\section{Overlap capacitance of a gate-all-around wire extension}

A cylindrical source or drain extension of radius $R$ lies under a surrounding gate over an axial length $L_{\mathrm{ov}}$. A dielectric of thickness $t$ fills the gap, so the inner face of the gate has radius $R+t$. The problems below derive the capacitance of this overlap, compare it with a planar estimate, and evaluate it for a germanium wire.

The following conventions hold throughout. SI units are used, and $\ln$ is the natural logarithm. The distance from the wire axis is $r$. The dielectric has uniform permittivity $\varepsilon=\kappa\varepsilon_0$ and contains no free charge. End fringes are neglected: within the overlap the field is taken as radial and independent of angle and axial position, and no flux outside the overlap is counted. Except in Problem 6 and the screened case of Problem 7, the extension is a perfect conductor. The voltage $V$ is the electrostatic potential of the gate face minus that of the wire surface, and $C_{\mathrm{ov}}=Q/V$, where $Q$ is the charge on the gate face within the overlap. The ratio
\begin{equation}
x=\frac{t}{R}
\label{eq:x}
\end{equation}
measures the thickness of the dielectric against the radius of the wire.

\subsection*{Problem 1: Potential and field in the dielectric}

Find the potential $\phi(r)$ for $R<r<R+t$ with $\phi(R)=0$ and $\phi(R+t)=V$. Where is the field strongest?

\paragraph{Solution.} Without free charge, and with dependence on $r$ alone, Laplace's equation reads
\begin{equation}
\frac{1}{r}\frac{d}{dr}\left(r\frac{d\phi}{dr}\right)=0 .
\label{eq:laplace}
\end{equation}
Hence $r\,d\phi/dr=A$ with a constant $A$, and a second integration with $\phi(R)=0$ gives $\phi=A\ln(r/R)$. The condition at the gate fixes $A=V/\ln(1+x)$. The potential and the radial field are therefore
\begin{equation}
\phi(r)=V\,\frac{\ln(r/R)}{\ln(1+t/R)},\qquad
E_r(r)=-\frac{V}{r\ln(1+t/R)} .
\label{eq:field}
\end{equation}
For $V>0$ the field points from the gate to the wire. Its magnitude falls as $1/r$, so it is largest at the wire surface, where it exceeds the value at the gate face by the factor $1+x$.

\subsection*{Problem 2: Charge and capacitance}

Find the charges on the two electrodes and the overlap capacitance.

\paragraph{Solution.} The surface charge density of a conductor equals the component of $\varepsilon\mathbf{E}$ along the normal that points from the metal into the dielectric. At the gate face this normal points towards the axis, so the density is
\begin{equation}
\sigma_{\mathrm g}=-\varepsilon E_r(R+t)=\frac{\varepsilon V}{(R+t)\ln(1+t/R)} .
\label{eq:sigma}
\end{equation}
Multiplication by the area $2\pi(R+t)L_{\mathrm{ov}}$ cancels the radius:
\begin{equation}
Q=\frac{2\pi\varepsilon L_{\mathrm{ov}}V}{\ln(1+t/R)} .
\label{eq:charge}
\end{equation}
At the wire the normal points outwards. The density there is $\varepsilon E_r(R)$, the area is $2\pi RL_{\mathrm{ov}}$, and the charge is $-Q$. The two charges balance, and division by $V$ gives
\begin{equation}
C_{\mathrm{ov}}=\frac{2\pi\varepsilon L_{\mathrm{ov}}}{\ln(1+t/R)} .
\label{eq:cov}
\end{equation}
At fixed $\varepsilon$ and $L_{\mathrm{ov}}$ the capacitance depends on the cross-section through $t/R$. Scaling $R$ and $t$ by a common factor leaves it unchanged.

\subsection*{Problem 3: The same capacitance from the field energy}

Compute the energy stored in the dielectric and confirm equation (\ref{eq:cov}). Within which radius does half of the energy lie?

\paragraph{Solution.} The energy density is $\varepsilon E_r^2/2$, and a shell between $r$ and $r+dr$ has volume $2\pi rL_{\mathrm{ov}}\,dr$. With equation (\ref{eq:field}),
\begin{equation}
U=\int_R^{R+t}\frac{\varepsilon}{2}\,
\frac{V^2}{r^2\ln^2(1+t/R)}\,2\pi rL_{\mathrm{ov}}\,dr
=\frac{\pi\varepsilon L_{\mathrm{ov}}V^2}{\ln(1+t/R)} .
\label{eq:energy}
\end{equation}
Setting $U=C_{\mathrm{ov}}V^2/2$ returns equation (\ref{eq:cov}).

The energy between $R$ and $r$ is proportional to $\ln(r/R)$. It reaches half of the total when $\ln(r/R)=\frac12\ln(1+t/R)$, which gives
\begin{equation}
r_{1/2}=\sqrt{R(R+t)} .
\label{eq:half}
\end{equation}
This geometric mean of the two radii is smaller than their arithmetic mean $R+t/2$. The inner half of the dielectric thickness thus stores more than half of the energy.

\subsection*{Problem 4: Comparison with planar estimates}

Unrolling the wire surface into a flat plate of area $2\pi RL_{\mathrm{ov}}$ gives the planar estimate
\begin{equation}
C_{\mathrm{pl}}=\frac{2\pi\varepsilon RL_{\mathrm{ov}}}{t} .
\label{eq:planar}
\end{equation}
Show that $C_{\mathrm{ov}}>C_{\mathrm{pl}}$ for every $t>0$, find an upper bound of the same kind, and expand the ratio for a thin dielectric.

\paragraph{Solution.} The ratio of equations (\ref{eq:cov}) and (\ref{eq:planar}) is
\begin{equation}
\frac{C_{\mathrm{ov}}}{C_{\mathrm{pl}}}=\frac{x}{\ln(1+x)} .
\label{eq:ratio}
\end{equation}
For $x>0$ the integrand in
\begin{equation}
\ln(1+x)=\int_0^x\frac{du}{1+u}
\label{eq:logint}
\end{equation}
is below 1 for $u>0$, so $\ln(1+x)<x$ and the ratio exceeds 1. The planar estimate is too small because it assigns the area of the wire surface to every layer of the dielectric, while the area available to the flux grows with $r$.

For the upper bound, consider $g(x)=\ln(1+x)-2x/(2+x)$. It vanishes at $x=0$, and its derivative is
\begin{equation}
g'(x)=\frac{1}{1+x}-\frac{4}{(2+x)^2}=\frac{x^2}{(1+x)(2+x)^2}>0 .
\label{eq:gprime}
\end{equation}
Hence $\ln(1+x)>2x/(2+x)$, and the two inequalities together give
\begin{equation}
1<\frac{C_{\mathrm{ov}}}{C_{\mathrm{pl}}}<1+\frac{x}{2} .
\label{eq:bounds}
\end{equation}
The upper bound is the flat plate whose area is taken at the middle radius $R+t/2$:
\begin{equation}
C_{\mathrm{mid}}=\frac{2\pi\varepsilon(R+t/2)L_{\mathrm{ov}}}{t} .
\label{eq:mid}
\end{equation}

For small $x$, $\ln(1+x)=x\,(1-x/2+x^2/3-\dots)$. Inverting the bracket to second order gives
\begin{equation}
\frac{C_{\mathrm{ov}}}{C_{\mathrm{pl}}}=1+\frac{x}{2}-\frac{x^2}{12}+O(x^3) .
\label{eq:series}
\end{equation}
The ratio tends to 1 as $t/R\to0$, and the middle-radius plate reproduces the first-order correction.

The coaxial capacitance is compared with the two flat-plate estimates in the figure, which shows all three relative to $C_{\mathrm{pl}}$ against $t/R$, at equal $R$, $L_{\mathrm{ov}}$ and $\varepsilon$. The coaxial curve leaves the wire-surface estimate with the slope of the middle-radius plate and then falls below that plate as the dielectric thickens. At $t/R=3$ the coaxial ratio is 2.16, against 2.5 for the middle-radius plate.

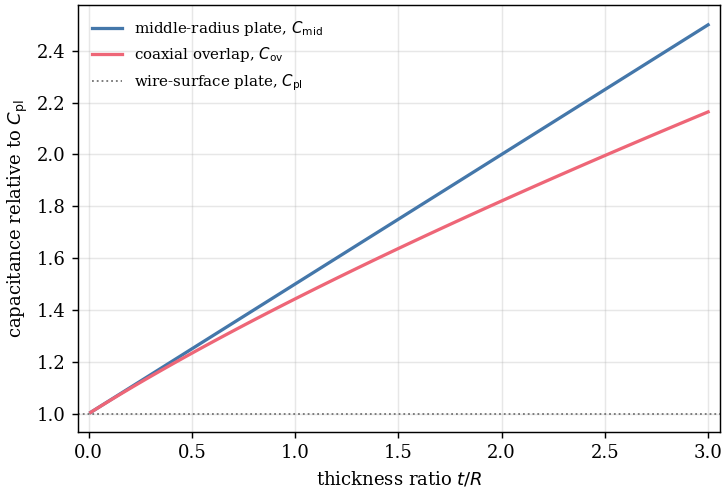

\subsection*{Problem 5: Response to changes of the dimensions}

Find the relative change of $C_{\mathrm{ov}}$ for small changes $dL_{\mathrm{ov}}$, $dR$ and $dt$ at fixed $\varepsilon$. Treat separately a change of $R$ at fixed inner radius of the gate.

\paragraph{Solution.} Taking the logarithm of equation (\ref{eq:cov}) and differentiating gives
\begin{equation}
\frac{dC_{\mathrm{ov}}}{C_{\mathrm{ov}}}=\frac{dL_{\mathrm{ov}}}{L_{\mathrm{ov}}}
+S\left(\frac{dR}{R}-\frac{dt}{t}\right),\qquad
S=\frac{x}{(1+x)\ln(1+x)} .
\label{eq:sens}
\end{equation}
The planar estimate has the coefficient 1 in place of $S$. Since
\begin{equation}
(1+x)\ln(1+x)=\int_0^x\left[1+\ln(1+u)\right]du>x ,
\label{eq:sbound}
\end{equation}
$S$ is below 1. The cylindrical overlap responds less strongly than the planar estimate to a relative change of thickness at fixed wire radius.

If the inner radius $R+t$ of the gate is fixed, a thicker wire thins the dielectric and $dt=-dR$. Equation (\ref{eq:sens}) then gives, at fixed $L_{\mathrm{ov}}$,
\begin{equation}
\frac{dC_{\mathrm{ov}}}{C_{\mathrm{ov}}}
=S\left(1+\frac{1}{x}\right)\frac{dR}{R}
=\frac{1}{\ln(1+x)}\,\frac{dR}{R} .
\label{eq:fixedgate}
\end{equation}

\subsection*{Problem 6: The limit of a highly conducting extension}

Replace the perfect conductor by a semiconductor of permittivity $\varepsilon_{\mathrm s}=\kappa_{\mathrm s}\varepsilon_0$ with linear screening. Let $\psi$ be the departure of the potential from its value in the neutral wire, and let the charge density be $-\varepsilon_{\mathrm s}\psi/\lambda^2$ with screening length $\lambda$. The interface carries no charge. The gate voltage $V_{\mathrm g}$ is counted from the value at which the wire is neutral. Find the capacitance $C_{\mathrm{tot}}=Q/V_{\mathrm g}$ and show that it tends to $C_{\mathrm{ov}}$ as $\lambda\to0$.

\paragraph{Solution.} Poisson's equation in the wire is
\begin{equation}
\frac{1}{r}\frac{d}{dr}\left(r\frac{d\psi}{dr}\right)=\frac{\psi}{\lambda^2} .
\label{eq:poisson}
\end{equation}
The solution that stays finite on the axis is $\psi=\psi_{\mathrm s}I_0(r/\lambda)/I_0(R/\lambda)$, where $\psi_{\mathrm s}$ is the surface value and $I_n$ are modified Bessel functions of the first kind. With $I_0'=I_1$ and $a=R/\lambda$, the slope at the surface is $\psi_{\mathrm s}I_1(a)/[\lambda I_0(a)]$.

The radial displacement is continuous at $r=R$, and its flux through the dielectric ends on the gate charge. Therefore $Q=2\pi RL_{\mathrm{ov}}\varepsilon_{\mathrm s}\,\psi'(R)=C_{\mathrm s}\psi_{\mathrm s}$ with
\begin{equation}
C_{\mathrm s}=2\pi\varepsilon_{\mathrm s}L_{\mathrm{ov}}\,\frac{a\,I_1(a)}{I_0(a)} .
\label{eq:cs}
\end{equation}
The voltage across the dielectric is $Q/C_{\mathrm{ov}}$ by Problem 2, so $V_{\mathrm g}=\psi_{\mathrm s}+Q/C_{\mathrm{ov}}$. Division by $Q$ gives a series connection:
\begin{equation}
\frac{1}{C_{\mathrm{tot}}}=\frac{1}{C_{\mathrm{ov}}}+\frac{1}{C_{\mathrm s}} .
\label{eq:series-c}
\end{equation}
As $\lambda\to0$, $a\to\infty$ and $I_1(a)/I_0(a)\to1$. Then $C_{\mathrm s}$ grows without bound and $C_{\mathrm{tot}}\to C_{\mathrm{ov}}$. Within this model, ``highly conducting'' means $C_{\mathrm s}\gg C_{\mathrm{ov}}$. For any finite $\lambda$ the capacitance lies below $C_{\mathrm{ov}}$.

\subsection*{Problem 7: Germanium wire with a hafnium oxide gate dielectric}

A germanium extension of radius 5 nm is surrounded by 2 nm of hafnium oxide and a metal gate. The overlap length is 4 nm. The oxide is modelled by an assumed relative permittivity $\kappa=$ 20. Evaluate the overlap capacitance for a highly conducting extension, compare it with the planar estimates, and find the effect of an assumed screening length of 1 nm in the germanium.

\paragraph{Solution.} The thickness ratio is $x=$ 0.400, and $\ln(1+x)=$ 0.3365. Equation (\ref{eq:cov}) gives a capacitance per overlap length of 3.31 aF/nm and
\begin{equation}
C_{\mathrm{ov}}=\mbox{13.2~aF} .
\label{eq:value}
\end{equation}
No property of germanium enters this value, because the extension is represented by an equipotential surface of given radius. The flat-plate estimates of Problem 4 enclose it:

\begin{center}
\begin{tabular}{lcc}
\hline
Expression & Capacitance (aF) & Relative to $C_{\mathrm{pl}}$ \\
\hline
Plate with wire-surface area, $C_{\mathrm{pl}}$ & 11.1 & 1.000 \\
Coaxial overlap, $C_{\mathrm{ov}}$ & 13.2 & 1.189 \\
Plate with middle-radius area, $C_{\mathrm{mid}}$ & 13.4 & 1.200 \\
\hline
\end{tabular}
\end{center}

The coaxial value exceeds the planar estimate $C_{\mathrm{pl}}$ by 18.9 per cent. By equation (\ref{eq:half}), half of the field energy lies within 0.916 nm of the wire surface.

The coefficient in equation (\ref{eq:sens}) is $S=$ 0.849. A small relative increase of the oxide thickness at fixed wire radius lowers $C_{\mathrm{ov}}$ by this multiple of the relative increase. At fixed inner radius of the gate, the coefficient for a relative change of the wire radius is 2.97 by equation (\ref{eq:fixedgate}).

For the screened extension, the wire is given the static dielectric constant of bulk germanium, $\kappa_{\mathrm s}=$ 16.2 at 300 K (compiled value, Ioffe Institute). With $a=R/\lambda=$ 5, equation (\ref{eq:cs}) gives $C_{\mathrm s}=$ 16.1 aF, and equation (\ref{eq:series-c}) gives $C_{\mathrm{tot}}=$ 7.26 aF. Screening over the assumed length thus lowers the capacitance by 45.1 per cent from its highly conducting limit.

These capacitances belong to the model with the assumed oxide permittivity, and $C_{\mathrm{tot}}$ also rests on the assumed screening length. The value in equation (\ref{eq:value}) holds for one overlap, with an equipotential extension, a uniform dielectric and no end fringes.